# Critical current for radiative contraction of a source pinch

## Result

The current in a discharge source heats the plasma column through its resistivity and confines it through its own magnetic field. The confined plasma loses energy by radiation. Take an isothermal, optically thin column with ion charge number $Z$ and resistivity $\eta$ that radiates the power $n_e n_i\Lambda(T)$ per volume. In radial force balance, its Ohmic heating equals its radiation at the current

$$
I_c=\frac{4\sqrt3\,\pi\,(1+Z)\,k_BT}{\mu_0}\sqrt{\frac{\eta}{Z\Lambda}} . \tag{1}
$$

The radius of the column does not appear. A slowly moving column contracts if it carries a constant current above $I_c$, and it expands if the current is below $I_c$.

The first derivation solves the local force and heat equations of a column at rest. The second finds the equilibrium by virtual work and then follows the electromagnetic energy flowing into a column whose radius changes.

## Model and conventions

We use SI units and cylindrical coordinates $(r,\varphi,z)$. The current density $j$ and the electric field $E$ are the components along $z$, the magnetic field $B$ is the component along $\varphi$, and the velocity $v$ is radial and positive outward. The total current $I$ is positive. Energies and powers of the whole column are per unit length.

Both derivations share six premises.

1. **Geometry.** The column is infinitely long, and nothing depends on $z$ or $\varphi$. Its radius is $a$ and its cross-section is $A=\pi a^2$. It is surrounded by vacuum and a coaxial return conductor. There is no axial magnetic field, and the displacement current is dropped.
2. **Composition.** The plasma is a quasineutral ideal gas of electrons and one kind of ion with fixed $Z$. We write $n_i=n$ and $n_e=Zn$. The number of ions per unit length is $N$.
3. **Temperature.** Electrons and ions share one temperature $T$, uniform over the cross-section.
4. **Conduction of current.** Ohm's law reads $E+vB=\eta j$, where $\eta$ depends on $T$ and $Z$ but not on density or magnetic field.
5. **Radiation.** The power emitted per volume is $Zn^2\Lambda$, where $\Lambda$ depends on $T$ and $Z$ but not on density. All of it escapes. The coefficient $\Lambda$ counts the whole spectrum, including what lies outside the EUV band of the optics.
6. **Edge.** No current sheet flows on the surface, and neither particles nor conducted heat cross it.

Each ion comes with $Z$ electrons, so the pressure is

$$
p=\theta n,\qquad \theta\equiv(1+Z)\,k_BT . \tag{2}
$$

If $i(r)$ is the current inside radius $r$, the laws of Ampère and Faraday take the form

$$
B=\frac{\mu_0 i}{2\pi r},\qquad \frac{\partial E}{\partial r}=\frac{\partial B}{\partial t}. \tag{3}
$$

## Derivation 1: local balance in a column at rest

### Current and field

In a steady state $\partial B/\partial t=0$, so Faraday's law makes $E$ independent of $r$. With $v=0$ and uniform $\eta$, Ohm's law then makes the current density uniform. Inside the column,

$$
j=\frac{I}{\pi a^2},\qquad B=\frac{\mu_0 j r}{2}. \tag{4}
$$

### Pressure profile

The Lorentz force per volume points inward and has magnitude $jB$. The pressure gradient balances it:

$$
\frac{dp}{dr}=-jB=-\frac{\mu_0j^2r}{2}.
$$

Without a current sheet, $B$ is continuous at the surface. The pressure is then continuous too, and equals its vacuum value, $p(a)=0$. Integrating inward from the surface gives

$$
p(r)=p_0\left(1-\frac{r^2}{a^2}\right),\qquad p_0=\frac{\mu_0I^2}{4\pi^2a^2}. \tag{5}
$$

By Eq. (2) the density has the same parabolic shape, with the value $n_0=p_0/\theta$ on the axis. We set $u=r^2/a^2$, so that the area element is $2\pi r\,dr=A\,du$. The integral of the pressure over the cross-section is

$$
\theta N=p_0A\int_0^1(1-u)\,du=\frac{\mu_0I^2}{8\pi}. \tag{6}
$$

This is the Bennett relation. It ties together current, line density and temperature, and it leaves the radius free.

### Heat balance

Let $q$ be the conducted heat flux, positive outward. In a steady state its divergence equals the local heating minus the local emission:

$$
\frac1r\frac{d(rq)}{dr}=\eta j^2-Z\Lambda n^2 . \tag{7}
$$

Multiply by $2\pi r$ and integrate from the axis to the surface. The left side gives $2\pi a\,q(a)$, which vanishes by premise 6. A steady state therefore requires that the two terms on the right have equal integrals. The first is the Ohmic power,

$$
P_\Omega=\eta j^2A=\frac{\eta I^2}{\pi a^2}. \tag{8}
$$

The second is the radiated power, which follows from Eq. (5):

$$
P_{\rm rad}=\frac{Z\Lambda p_0^2}{\theta^2}\,A\int_0^1(1-u)^2\,du
=\frac{Z\Lambda\,\mu_0^2I^4}{48\pi^3\theta^2a^2}. \tag{9}
$$

Both powers vary as $1/a^2$. For the heating this is because the resistance per length is $\eta/A$. For the radiation it is because the squared density, proportional to $1/A^2$ at fixed $N$, is integrated over the area $A$. The radius cancels in the ratio,

$$
\frac{P_{\rm rad}}{P_\Omega}=\frac{Z\Lambda\,\mu_0^2I^2}{48\pi^2\theta^2\eta}. \tag{10}
$$

The ratio equals one at $I^2=48\pi^2\theta^2\eta/(\mu_0^2Z\Lambda)$. Taking the positive root, with $\sqrt{48}=4\sqrt3$ and $\theta=(1+Z)k_BT$, gives Eq. (1). At any other current the ratio is $I^2/I_c^2$.

### The profile factor

Equation (1) can also be written as

$$
I_c=\frac{\sqrt3}{2}\,\frac{8\pi\theta}{\mu_0}\sqrt{\frac{\eta}{Z\Lambda}} .
$$

The factor $\sqrt3/2$ comes from the shape of the density. The parabola has mean $n_0/2$ and mean square $n_0^2/3$, so it radiates $4/3$ times as much as the same ions spread evenly over the cross-section. Replacing $n$ by its mean would remove the factor and raise $I_c$ by 15.5 percent. Such a flat profile is not an equilibrium of this model, because it has no pressure gradient to oppose the force $jB$.

## Derivation 2: virtual work and energy flow

This route starts again from the premises and Eqs. (2) and (3). It uses neither the local force equation nor the heat equation.

### Shell coordinates

Divide the column into thin coaxial shells that move with the ions. Label each shell by the number $\nu$ of ions per length inside it, so that $0\le\nu\le N$. Let $S(\nu)=\pi r^2$ be the area and $i(\nu)$ the current enclosed by the shell. A prime denotes $d/d\nu$. Since $d\nu=n\,dS$, the density is $n=1/S'$. The end values are $S(0)=0$, $S(N)=A$, $i(0)=0$ and $i(N)=I$.

Each particle of an ideal gas contributes $k_BT$ times the logarithm of the density to the Helmholtz free energy, plus terms that do not depend on density. With $1+Z$ particles per ion,

$$
F=\theta\int_0^N\ln n\,d\nu+\text{const}=-\theta\int_0^N\ln S'\,d\nu+\text{const}. \tag{11}
$$

The constant depends on $T$, $Z$ and $N$, and it absorbs the unit in the logarithm.

Choose a fixed radius $b$ in the vacuum between the column and the return conductor, and let $S_b=\pi b^2$. At fixed $I$ the field beyond $b$ does not change when the shells move. The magnetic energy inside $b$ follows from Ampère's law:

$$
W=\int_0^b\frac{B^2}{2\mu_0}\,2\pi r\,dr=\frac{\mu_0}{8\pi}\int_0^{S_b}\frac{i^2}{S}\,dS
=-\frac{\mu_0}{8\pi}\int_0^N (i^2)'\,\ln\frac{S}{S_b}\,d\nu . \tag{12}
$$

The last form is an integration by parts. Its boundary terms vanish because $i^2\ln S\to0$ on the axis and $\ln(S/S_b)=0$ at $b$. The vacuum adds nothing to the last integral, since $i$ is constant there.

### Equilibrium as a stationary point

Displace the shells virtually at fixed $T$, holding the current of every shell fixed. The generators that maintain these currents supply $2\,\delta W$. The field stores $\delta W$, which leaves $\delta W$ as the mechanical work done on the plasma. In equilibrium this work equals $\delta F$, so the function $G=F-W$ is stationary:

$$
G=\int_0^N\left[-\theta\ln S'+\frac{\mu_0}{8\pi}(i^2)'\ln\frac{S}{S_b}\right]d\nu+\text{const}. \tag{13}
$$

Consider first a uniform dilation, $S\to\lambda S$. Each logarithm gains $\ln\lambda$, so $G$ changes by $(-\theta N+\mu_0I^2/8\pi)\ln\lambda$. Stationarity requires

$$
N=\frac{\mu_0I^2}{8\pi\theta}. \tag{14}
$$

This is the Bennett relation, obtained here for any distribution of current over the shells. When it holds, $G$ does not change under dilation, so mechanical equilibrium selects no radius.

Now take a general variation $\delta S(\nu)$ with $\delta S(0)=0$. Integrating the first term of Eq. (13) by parts and using $1/S'=n$ gives

$$
\delta G=-\theta\,n(N)\,\delta S(N)+\int_0^N\left[\theta n'+\frac{\mu_0}{8\pi}\frac{(i^2)'}{S}\right]\delta S\,d\nu .
$$

The surface is free to move, so the first term requires $n(N)=0$. The bracket must vanish for every shell.

We insert a uniform current density, $i=jS$ with $j=I/A$, and check below that it satisfies the laws of Ohm and Faraday during the motion. Then $(i^2)'/S=2j^2S'=2j^2/n$, and the vanishing of the bracket becomes

$$
(n^2)'=-\frac{\mu_0j^2}{2\pi\theta}.
$$

The squared density thus falls linearly with $\nu$ and reaches zero at $\nu=N$. Calling the axial density $n_0$ and integrating $S'=1/n$ from the axis, we find

$$
n=n_0\sqrt{1-\frac{\nu}{N}},\qquad S=A\left(1-\sqrt{1-\frac{\nu}{N}}\right),\qquad n_0=\frac{2N}{A}. \tag{15}
$$

Each ion, together with its electrons, radiates the power $Z\Lambda n$. Summing over the ions gives

$$
P_{\rm rad}=Z\Lambda\int_0^N n\,d\nu=\frac23\,Z\Lambda\,n_0N=\frac{4Z\Lambda N^2}{3A}. \tag{16}
$$

### Slow motion at constant current

Let the radius change slowly enough for the column to pass through these equilibria, with $I$ and $N$ held constant. A dot denotes $d/dt$. Equation (14) keeps $\theta$ constant, and with it $T$, $\eta$ and $\Lambda$. The thermal energy $\tfrac32\theta N$ is constant, and so is the ionization energy, because $Z$ is fixed.

By Eq. (15) each shell keeps its value of $S/A$, so its velocity is $v=r\dot a/a$. Inside the column $B=\mu_0Ir/(2\pi a^2)$, and hence $\partial B/\partial t=-2B\dot a/a$. Integrating Faraday's law outward from the axis gives

$$
E(r)=E(0)-\frac{\dot a}{a}\,rB=E(0)-vB .
$$

The combination $E+vB$ is therefore uniform. This confirms that a uniform current density satisfies Ohm's law throughout the motion, with $E(0)=\eta I/A$.

For this current distribution the magnetic energy of Eq. (12) and the flux per length $\Phi=\int_0^bB\,dr$ are

$$
W=\frac{\mu_0I^2}{8\pi}\left(\ln\frac{S_b}{A}+\frac12\right),\qquad
\Phi=\frac{\mu_0I}{4\pi}\left(\ln\frac{S_b}{A}+1\right). \tag{17}
$$

In each bracket the logarithm comes from the vacuum and the constant from the plasma. Faraday's law, integrated from the axis to $b$, gives the electric field there:

$$
E(b)=E(0)+\dot\Phi=\frac{\eta I}{A}-\frac{\mu_0I}{4\pi}\frac{\dot A}{A}.
$$

### Energy balance

The Poynting flux carries the power $2\pi b\,E(b)B(b)/\mu_0=E(b)\,I$ inward through the cylinder of radius $b$. The internal energy of the plasma is constant, and its kinetic energy is dropped for slow motion. The incoming power is therefore stored in the field or radiated, $E(b)\,I=\dot W+P_{\rm rad}$. Written out,

$$
\frac{\eta I^2}{A}-\frac{\mu_0I^2}{4\pi}\frac{\dot A}{A}
=-\frac{\mu_0I^2}{8\pi}\frac{\dot A}{A}+\frac{4Z\Lambda N^2}{3A}.
$$

Every term contains $1/A$. Multiplying by $A$ and solving for $\dot A$ gives

$$
\dot A=\frac{8\pi\eta}{\mu_0}\left(1-\frac{4Z\Lambda N^2}{3\eta I^2}\right). \tag{18}
$$

We eliminate $N$ with Eq. (14). The second term in the bracket becomes $Z\Lambda\mu_0^2I^2/(48\pi^2\theta^2\eta)$, so that

$$
\frac{d(a^2)}{dt}=\frac{8\eta}{\mu_0}\left(1-\frac{I^2}{I_c^2}\right),\qquad
I_c^2=\frac{48\pi^2\theta^2\eta}{\mu_0^2\,Z\Lambda}. \tag{19}
$$

The radius is stationary at $I=I_c$, which is again Eq. (1). Above this current the column contracts, and below it the column expands. The right side of the rate equation is constant in time, so a contraction from radius $a_1$ to radius $a_2$ takes

$$
t_{12}=\frac{\mu_0\,(a_1^2-a_2^2)}{8\eta\,(I^2/I_c^2-1)}. \tag{20}
$$

## What each route assumes

Beyond the six shared premises, the routes differ as follows.

| Item | Derivation 1 | Derivation 2 |
|---|---|---|
| State of the column | At rest and steady | Moving slowly at constant $I$ and $N$ |
| Mechanical principle | Local force balance | Virtual work at fixed temperature and shell currents |
| Uniform current density | Derived from steadiness | Taken at the start and shown to persist |
| Zero density at the edge | From continuity of pressure | From the free variation of the surface |
| Energy principle | Local heat equation, integrated | Poynting flux and conservation of total energy |
| Outcome | Condition for a steady state | Direction and rate of the motion |

Derivation 1 shows that no steady state exists at $I\ne I_c$, but it contains no velocity and so does not say how the column responds. Derivation 2 supplies the response at the price of the slow-motion premise. By premise 1, both routes describe purely radial behaviour and make no statement on stability against kinking or necking.

### Both routes need heat conduction

The balance at $I_c$ holds for the column as a whole. Locally, the emission follows $n^2$ while the heating is uniform. At $I=I_c$ the right side of Eq. (7) is $\eta j^2[1-3(1-u)^2]$, so the axis radiates three times the power deposited there. Integrating from the axis gives

$$
q=-\frac{\eta j^2r}{2}\,(1-u)(2-u).
$$

Heat flows inward everywhere between the axis and the surface. Suppose it is carried by a uniform thermal conductivity $\kappa$, with $q=-\kappa\,dT/dr$. To first order in the temperature variation,

$$
T(a)-T(0)=\frac{\eta j^2a^2}{4\kappa}\int_0^1(1-u)(2-u)\,du=\frac{5\,\eta I_c^2}{24\pi^2\kappa a^2}.
$$

Premise 3 requires this difference to be small compared with $T$, that is,

$$
\kappa\gg\kappa_*=\frac{5\,\eta I_c^2}{24\pi^2a^2T}. \tag{21}
$$

Although $I_c$ does not depend on the radius, this condition does, and it becomes more demanding as the column narrows.

### Derivation 2 needs small inertia

Let $m$ be the mass per ion. The inertial force per volume that was left out has magnitude $mn\,r|\ddot a|/a$. The magnetic force per volume is $jB=2\theta n_0r/a^2$, by Eqs. (14) and (15). Their ratio is largest where $n$ is largest, on the axis, and there it equals $ma|\ddot a|/(2\theta)$.

Equation (19) makes $a\dot a$ constant, so $a\ddot a=-\dot a^2$. A necessary condition for slow motion is therefore

$$
\epsilon=\frac{m\dot a^2}{2\theta}=\frac{8m\eta^2}{\mu_0^2\,\theta a^2}\left(1-\frac{I^2}{I_c^2}\right)^2\ll1 . \tag{22}
$$

The rate law needs a second condition. Multiply the radial equation of motion, $mn\,r\ddot a/a=-dp/dr-jB$, by $r$ and integrate over the cross-section, using the profile of Eq. (15) in the inertial term. To first order in $\epsilon$, the Bennett relation becomes

$$
\theta N\left(1+\frac{\epsilon}{3}\right)=\frac{\mu_0I^2}{8\pi}.
$$

At fixed $I$ and $N$, inertia thus lowers $T$ by the fraction $\epsilon/3$. Through $\eta$ and $\Lambda$, this shifts $P_{\rm rad}/P_\Omega$ at order $\epsilon$. The rate in Eq. (19) is proportional to the difference between one and this ratio, so Eqs. (19) and (20) also require

$$
\epsilon\ll\left|1-\frac{I^2}{I_c^2}\right| .
$$

At $I=I_c$ the column is at rest and $\epsilon$ vanishes, so inertia does not restrict Eq. (1). The two conditions restrict the rate law. Since $\epsilon$ grows as $1/a^2$ during a contraction, Eq. (19) cannot be followed to zero radius.

## Dependence on temperature and line density

Equation (1) is evaluated at the temperature the column actually has, and the Bennett relation links that temperature to $I$ and $N$. At a prescribed temperature, the critical current corresponds to the critical line density

$$
N_c=\frac{\mu_0I_c^2}{8\pi\theta}=\frac{6\pi\theta\eta}{\mu_0Z\Lambda}, \tag{23}
$$

and $I>I_c$ is equivalent to $N>N_c$.

To compare different temperatures, keep $Z$ fixed, take the Spitzer scaling $\eta\propto T^{-3/2}$ with a constant Coulomb logarithm, and let $\Lambda\propto T^s$. Then $I_c\propto T^{(1-2s)/4}$. For bremsstrahlung with a constant Gaunt factor, $s=1/2$ and the temperature cancels. This case of Eq. (1) is the Pease–Braginskii current.

Among columns with the same $N$, the Bennett relation gives $T\propto I^2$, and hence $I^2/I_c^2\propto I^{1+2s}$. Raising the current at fixed line density thus moves the column toward contraction if $s>-1/2$, and toward expansion if $s<-1/2$.

## Example: a model pinch in xenon process gas

Take $k_BT=$ 35 eV, $Z=$ 10 and an ion mass of 131.3 amu. We assume a resistivity $\eta=$ 2.0 × 10⁻⁵ Ω m and a radiation coefficient $\Lambda=$ 1.0 × 10⁻³¹ W m³. These two are assumed round parameters, so the numbers below belong to the model and are not properties of xenon.

Equation (2) gives $\theta=$ 385 eV. Equations (1) and (23) then give $I_c=$ **4.78 kA** and $N_c=$ 1.85 × 10¹⁶ ions per metre. The table evaluates this critical column at two radii.

| Quantity | $a=$ 1 mm | $a=$ 0.5 mm |
|---|---|---|
| Axial ion density $n_0$ (m⁻³) | 1.18 × 10²² | 4.71 × 10²² |
| Ohmic power, Eq. (8) (W/m) | 1.45 × 10⁸ | 5.81 × 10⁸ |
| Radiated power, Eq. (9) (W/m) | 1.45 × 10⁸ | 5.81 × 10⁸ |
| Conductivity scale $\kappa_*$, Eq. (21) (W/(m K)) | 23.7 | 94.9 |

Halving the radius multiplies both powers by four and leaves them equal. The threshold depends on the radiation coefficient as $\Lambda^{-1/2}$: an assumed value of 1.0 × 10⁻³² W m³ gives 15.1 kA, and an assumed value of 1.0 × 10⁻³⁰ W m³ gives 1.51 kA.

The plot below shows the Ohmic and radiated powers of Eqs. (8) and (9) against the current for both radii, with $k_BT=$ 35 eV, $\eta$ and the original $\Lambda=$ 1.0 × 10⁻³¹ W m³ held fixed and $N$ following the Bennett relation. The heating grows as $I^2$ and the radiation as $I^4$, so heating dominates at low current and radiation at high current. Narrowing the column raises both lines by the same factor, and each pair crosses at the same current, $I_c=$ 4.78 kA.

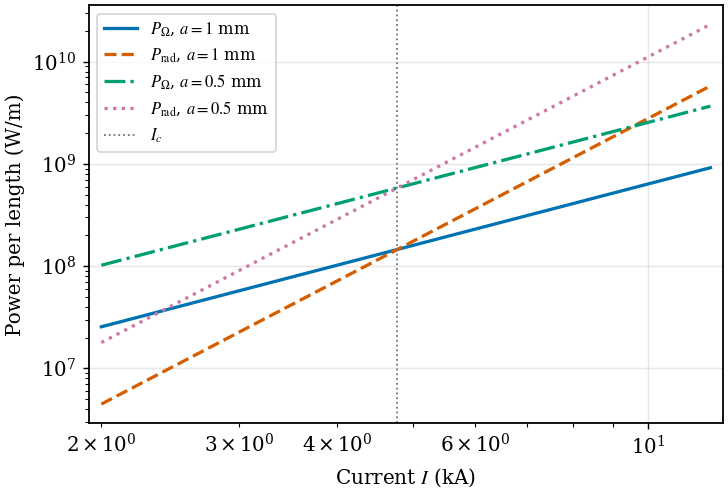

Return to the original $\Lambda$ and let the current be 1.02 times $I_c$, or 4.87 kA. Keeping the same temperature requires 1.93 × 10¹⁶ ions per metre. The inertia-free estimate of Eq. (20) is a contraction from 1 mm to 0.5 mm in 146 ns. Over this interval $\epsilon$ rises from 0.012 to 0.047, so the inertial force stays below one tenth of the magnetic force. At the smaller radius, however, $\epsilon$ exceeds $I^2/I_c^2-1=$ 0.040, so the second condition on the rate law is not met there.

At 2 times $I_c$ and the same temperature, Eq. (22) gives $\epsilon=$ 64 already at 1 mm. A column in Bennett equilibrium at that current radiates 4.0 times its Ohmic power by Eq. (10), but with $\epsilon>1$ its motion lies outside the slow-motion premise of Eq. (19).